# Two-interface explosive crystallisation: velocity and existence window

**Common premises.** An amorphous film at uniform temperature $T_0$ crystallises through a thin liquid layer that travels along the film. The front is planar and steady, the temperature is uniform through the film thickness, and no heat leaves the film. The front moves in the $+z$ direction with velocity $v>0$, and $z$ is measured in the frame that travels with it:

- crystal at $z<-d$,
- liquid at $-d<z<0$,
- amorphous solid at $z>0$.

All three phases have the same density and the same constant heat capacity $c$ per volume. Their conductivities $k_c,k_l,k_a$ are constants and may differ; the diffusivities are $D_i=k_i/c$. Melting the amorphous solid absorbs the heat $L_a>0$ per volume, and freezing to crystal releases $L_c$. The net heat of crystallisation is $H=L_c-L_a>0$. Temperature is continuous and bounded.

The crystal melts in equilibrium at $T_m$ and the amorphous solid at $T_{al}$, with $T_0<T_{al}<T_m$. The freezing interface is at $T_c$ and the melting interface at $T_a$. Their kinetics are linear, with $b_a,b_c>0$:

$$v=b_c(T_m-T_c),\qquad v=b_a(T_a-T_{al}).$$

## Problem 1. Temperature behind the front

Show that the whole crystal is at one temperature, and find it from $T_0$, $H$ and $c$.

### Solution

A steady profile depends on position and time through $z$ alone, so the heat equation in each phase becomes

$$k_i T''+c\,v\,T'=0,\qquad T=A+B\,e^{-vz/D_i}.$$

In the crystal the exponential diverges as $z\to-\infty$. Boundedness requires $B=0$, so the crystal is uniform at $T_c$ and carries no conductive flux.

Let $q=-k_iT'$ be the conductive flux in the $+z$ direction. The heat equation states that

$$J=q-c\,v\,T$$

is constant within each phase. Since $T$ is continuous, $J$ changes at an interface by the jump in $q$. Freezing releases $vL_c$ per area and time, and melting absorbs $vL_a$:

$$q(-d^+)-q(-d^-)=vL_c,\qquad q(0^+)-q(0^-)=-vL_a.$$

Far behind the front $J=-cvT_c$. Far ahead, $T\to T_0$ and $q\to0$, so $J=-cvT_0$. Adding the two jumps gives

$$-cvT_0=-cvT_c+v(L_c-L_a).$$

Division by $cv$ yields

$$\boxed{T_c=T_f\equiv T_0+\frac{H}{c}}$$

The conductivities and the liquid thickness do not enter this balance.

## Problem 2. Temperature drop across the liquid

Find the temperature profile in the liquid and in the amorphous solid. Express $T_a$ through $T_f$, $L_c$, $c$, $D_l$, $v$ and $d$.

### Solution

The crystal has $J=-cvT_f$. Crossing the freezing interface adds $vL_c$, so in the liquid

$$-k_lT'-cvT=-cvT_f+vL_c.$$

This rearranges to

$$T'=-\frac{v}{D_l}\left(T-T_f+\frac{L_c}{c}\right).$$

With $T(-d)=T_f$ the solution is

$$T_l(z)=T_f-\frac{L_c}{c}+\frac{L_c}{c}\,e^{-v(z+d)/D_l}.$$

Setting $z=0$ gives the temperature of the melting interface:

$$T_a=T_f-\frac{L_c}{c}\left(1-e^{-vd/D_l}\right).\tag{1}$$

In the amorphous solid the conditions $T(0)=T_a$ and $T(\infty)=T_0$ fix

$$T_{am}(z)=T_0+(T_a-T_0)\,e^{-vz/D_a}.$$

The heat balance at $z=0$ remains to be checked. The flux arriving through the liquid is $vL_c e^{-vd/D_l}$, and the flux leaving into the amorphous solid is $cv(T_a-T_0)$. By (1) and $T_f-T_0=(L_c-L_a)/c$,

$$vL_ce^{-vd/D_l}-cv(T_a-T_0)=vL_c-cv(T_f-T_0)=vL_a,$$

as melting requires.

For $v>0$ and $0<d<\infty$, the bracket in (1) lies between 0 and 1. Hence

$$T_f-\frac{L_c}{c}<T_a<T_f.\tag{2}$$

Conversely, at given $v>0$ each $T_a$ in this interval belongs to one positive, finite $d$, because the bracket increases monotonically with $d$.

## Problem 3. Velocity selection

Use the kinetic laws to determine $v$, $T_a$ and $d$.

### Solution

The heat balance has fixed the freezing temperature at $T_f$. The freezing law therefore selects the velocity:

$$\boxed{v=b_c(T_m-T_f)=b_c\left(T_m-T_0-\frac{H}{c}\right)}\tag{3}$$

The melting interface must move at the same velocity. Its law gives the temperature it needs:

$$T_a=T_{al}+\frac{v}{b_a}=T_{al}+\frac{b_c}{b_a}(T_m-T_f).\tag{4}$$

Equation (1), solved for the thickness, then gives

$$d=\frac{D_l}{v}\ln\frac{L_c}{L_c-c\,(T_f-T_a)}.\tag{5}$$

The roles are thus divided: the freezing interface sets the velocity, and the liquid thickness takes the value at which the melting interface keeps pace. From (3), $dv/dT_0=-b_c$, so a hotter starting film carries a slower front.

## Problem 4. Existence window

Find the necessary and sufficient condition on $T_f$ for a front with $v>0$ and $0<d<\infty$. State the corresponding ranges of $v$ and $T_0$.

### Solution

**Upper bound.** By (3), $v>0$ requires $T_f<T_m$.

**Lower bound.** By (2), a positive thickness requires $T_a<T_f$. Define

$$T_*=\frac{b_aT_{al}+b_cT_m}{b_a+b_c}.$$

Subtracting (4) from $T_f$ and collecting terms gives

$$T_f-T_a=\frac{b_a+b_c}{b_a}\,(T_f-T_*).\tag{6}$$

Thus $T_a<T_f$ is equivalent to $T_f>T_*$.

**Finite thickness.** The left inequality in (2) must also hold. Its left side is $T_f-L_c/c=T_0-L_a/c$, which is below $T_0$. For $v>0$, equation (4) gives $T_a>T_{al}$, and the premise $T_{al}>T_0$ completes the chain

$$T_a>T_{al}>T_0>T_0-\frac{L_a}{c}.$$

The condition is therefore met without a further restriction on $T_f$.

Under the stated premises the front exists if and only if

$$\boxed{\frac{b_aT_{al}+b_cT_m}{b_a+b_c}<T_f<T_m}\tag{7}$$

Sufficiency follows because (3), (4) and (5) then supply a positive velocity and a positive, finite thickness, and the profiles of Problem 2 satisfy every heat balance. The solution is unique, since each of these equations determines its unknown uniquely.

The width of the window is

$$T_m-T_*=\frac{b_a}{b_a+b_c}(T_m-T_{al}).$$

It is positive because $T_{al}<T_m$, and it grows with $b_a$. Multiplication by $b_c$ gives the velocity range

$$0<v<v_*=\frac{b_ab_c}{b_a+b_c}(T_m-T_{al}).\tag{8}$$

In terms of the starting temperature, (7) and the premise $T_0<T_{al}$ together read

$$T_*-\frac Hc<T_0<\min\left(T_m-\frac Hc,\;T_{al}\right).\tag{9}$$

## Problem 5. The two edges of the window

Determine how the liquid thickness behaves as $T_f$ approaches each edge through a change of $T_0$. Take $T_m-T_{al}<H/c$, so that both edges can be approached with $T_0<T_{al}$.

### Solution

**Lower edge.** As $T_f\to T_*$ from above, (6) gives $T_f-T_a\to0$ while $v\to v_*$. Expanding the logarithm in (5) to first order gives

$$d\simeq\frac{D_l\,c\,(b_a+b_c)^2}{b_a^2\,b_c\,L_c\,(T_m-T_{al})}\,(T_f-T_*).$$

The liquid layer closes linearly, while the velocity tends to its upper limit $v_*$.

**Upper edge.** As $T_f\to T_m$ from below, $v\to0$ and $T_f-T_a\to T_m-T_{al}$. Equation (5) gives

$$v\,d\to D_l\ln\frac{L_c}{L_c-c\,(T_m-T_{al})}.$$

The logarithm is positive and finite because $0<c(T_m-T_{al})<H<L_c$. Since $v$ vanishes, $d$ diverges as $1/v$.

The two ends of the window are thus distinct: at the lower edge the liquid disappears at finite velocity, and at the upper edge the velocity vanishes while the liquid layer widens without bound.

## Problem 6. A silicon-germanium film

Consider a model Si$_{1-x}$Ge$_x$ film, where $x$ is the germanium fraction. Both interfaces are assumed to move without changing the composition, so each solid has one melting temperature at each $x$. These temperatures are assumed to vary linearly between the following assumed end values:

| End of the composition range | $T_m$ (K) | $T_{al}$ (K) |
|---|---:|---:|
| $x=0$ | 1700 | 1450 |
| $x=1$ | 1200 | 970 |

The other parameters are also assumed, and are independent of $x$:

- $b_c=$ 0.1 m/(s K) and $b_a=$ 0.3 m/(s K),
- $c=$ 2.5 J/(cm³ K),
- $L_c=$ 3500 J/cm³ and $L_a=$ 2500 J/cm³,
- $D_l=$ 0.2 cm²/s.

The film starts at $T_0=$ 900 K.

(a) Which compositions support the front?

(b) Find $v$, $T_a$ and $d$ for $x=$ 0.5, 0.6 and 0.7.

(c) Explain what fails at $x=$ 0.3.

(d) For $x=$ 0.6, which starting temperatures support the front?

### Solution

**(a)** The net heat raises the temperature by $H/c=$ 400.0 K, so $T_f=$ 1300 K at every composition. The lower bound $T_*$ is a weighted mean of two linear functions, and is therefore linear in $x$. It falls from $T_*(0)=$ 1512.5 K to $T_*(1)=$ 1027.5 K.

Since $T_*(x)$ and $T_m(x)$ both decrease with $x$, condition (7) becomes $x_-<x<x_+$, with

$$x_-=\frac{T_*(0)-T_f}{T_*(0)-T_*(1)},\qquad x_+=\frac{T_m(0)-T_f}{T_m(0)-T_m(1)}.$$

The values are $x_-=$ 0.438 and $x_+=$ 0.800. At $x_+$ the amorphous melting temperature is 1066 K, which exceeds $T_0$. Because $T_{al}(x)$ decreases with $x$, the premise $T_0<T_{al}$ holds throughout the window.

**(b)** The three compositions lie inside the window. Equations (3), (4) and (5) give:

| $x$ | $T_m$ (K) | $T_{al}$ (K) | $v$ (m/s) | $T_a$ (K) | $d$ (nm) |
|---:|---:|---:|---:|---:|---:|
| 0.5 | 1450 | 1210 | 15.0 | 1260 | 38.7 |
| 0.6 | 1400 | 1162 | 10.0 | 1195 | 155 |
| 0.7 | 1350 | 1114 | 5.00 | 1131 | 516 |

More germanium lowers $T_m$ at fixed $T_f$, which reduces the undercooling and hence the velocity. Across these three compositions the liquid layer becomes thicker. As $x\to x_-$ from above, the velocity approaches 18.1 m/s, the value of $v_*$ at that composition.

**(c)** At $x=$ 0.3 the freezing law would demand $v=$ 25.0 m/s. To keep pace, the melting interface would need $T_a=$ 1389 K. This is above $T_f$, whereas (2) requires $T_a<T_f$. Equation (5) would return a negative $d$, so this composition has no steady two-interface front.

**(d)** At $x=$ 0.6, $T_m-H/c$ is smaller than $T_{al}$, so it is the upper limit in (9). The front exists for starting temperatures between 821.5 K and 1000 K. Below this range the melting interface cannot keep pace with freezing; at its upper end the freezing interface loses its undercooling.

Which combinations of composition and starting temperature support the front? The plot shows the temperatures that enter (9) against $x$, with $H/c=$ 400.0 K, $b_c=$ 0.1 m/(s K) and $b_a=$ 0.3 m/(s K) held fixed; the front exists in the band between $T_*-H/c$ and $T_m-H/c$, because $T_{al}$ lies above this band at every composition. The band shifts to lower starting temperatures as $x$ increases, and the horizontal line at $T_0=$ 900 K lies inside it from $x_-=$ 0.438 to $x_+=$ 0.800.

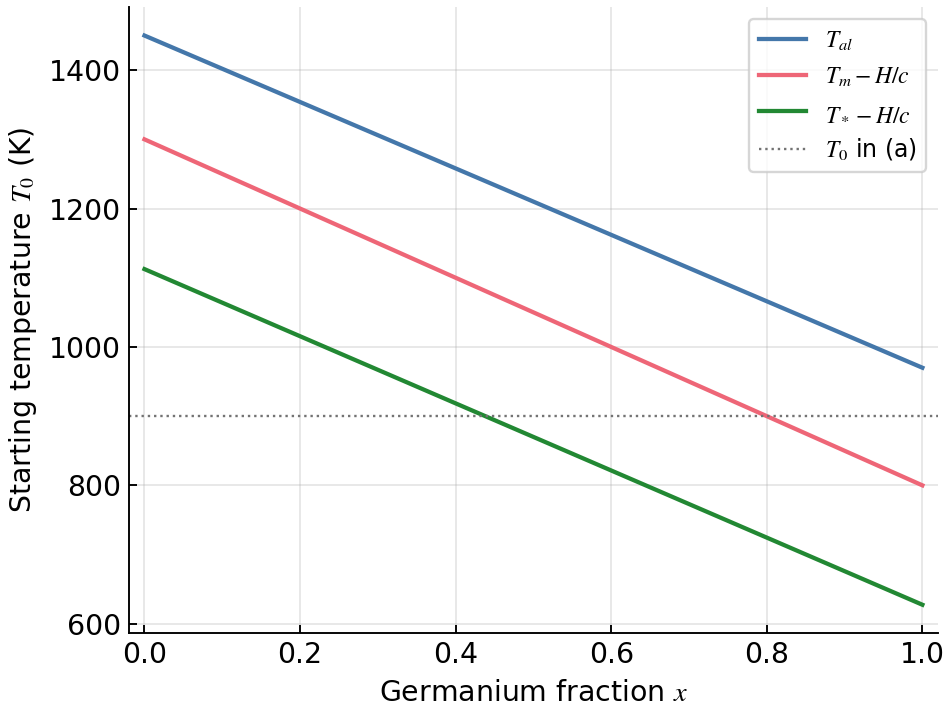

These compositions, velocities and temperatures are results of the model with its assumed parameters.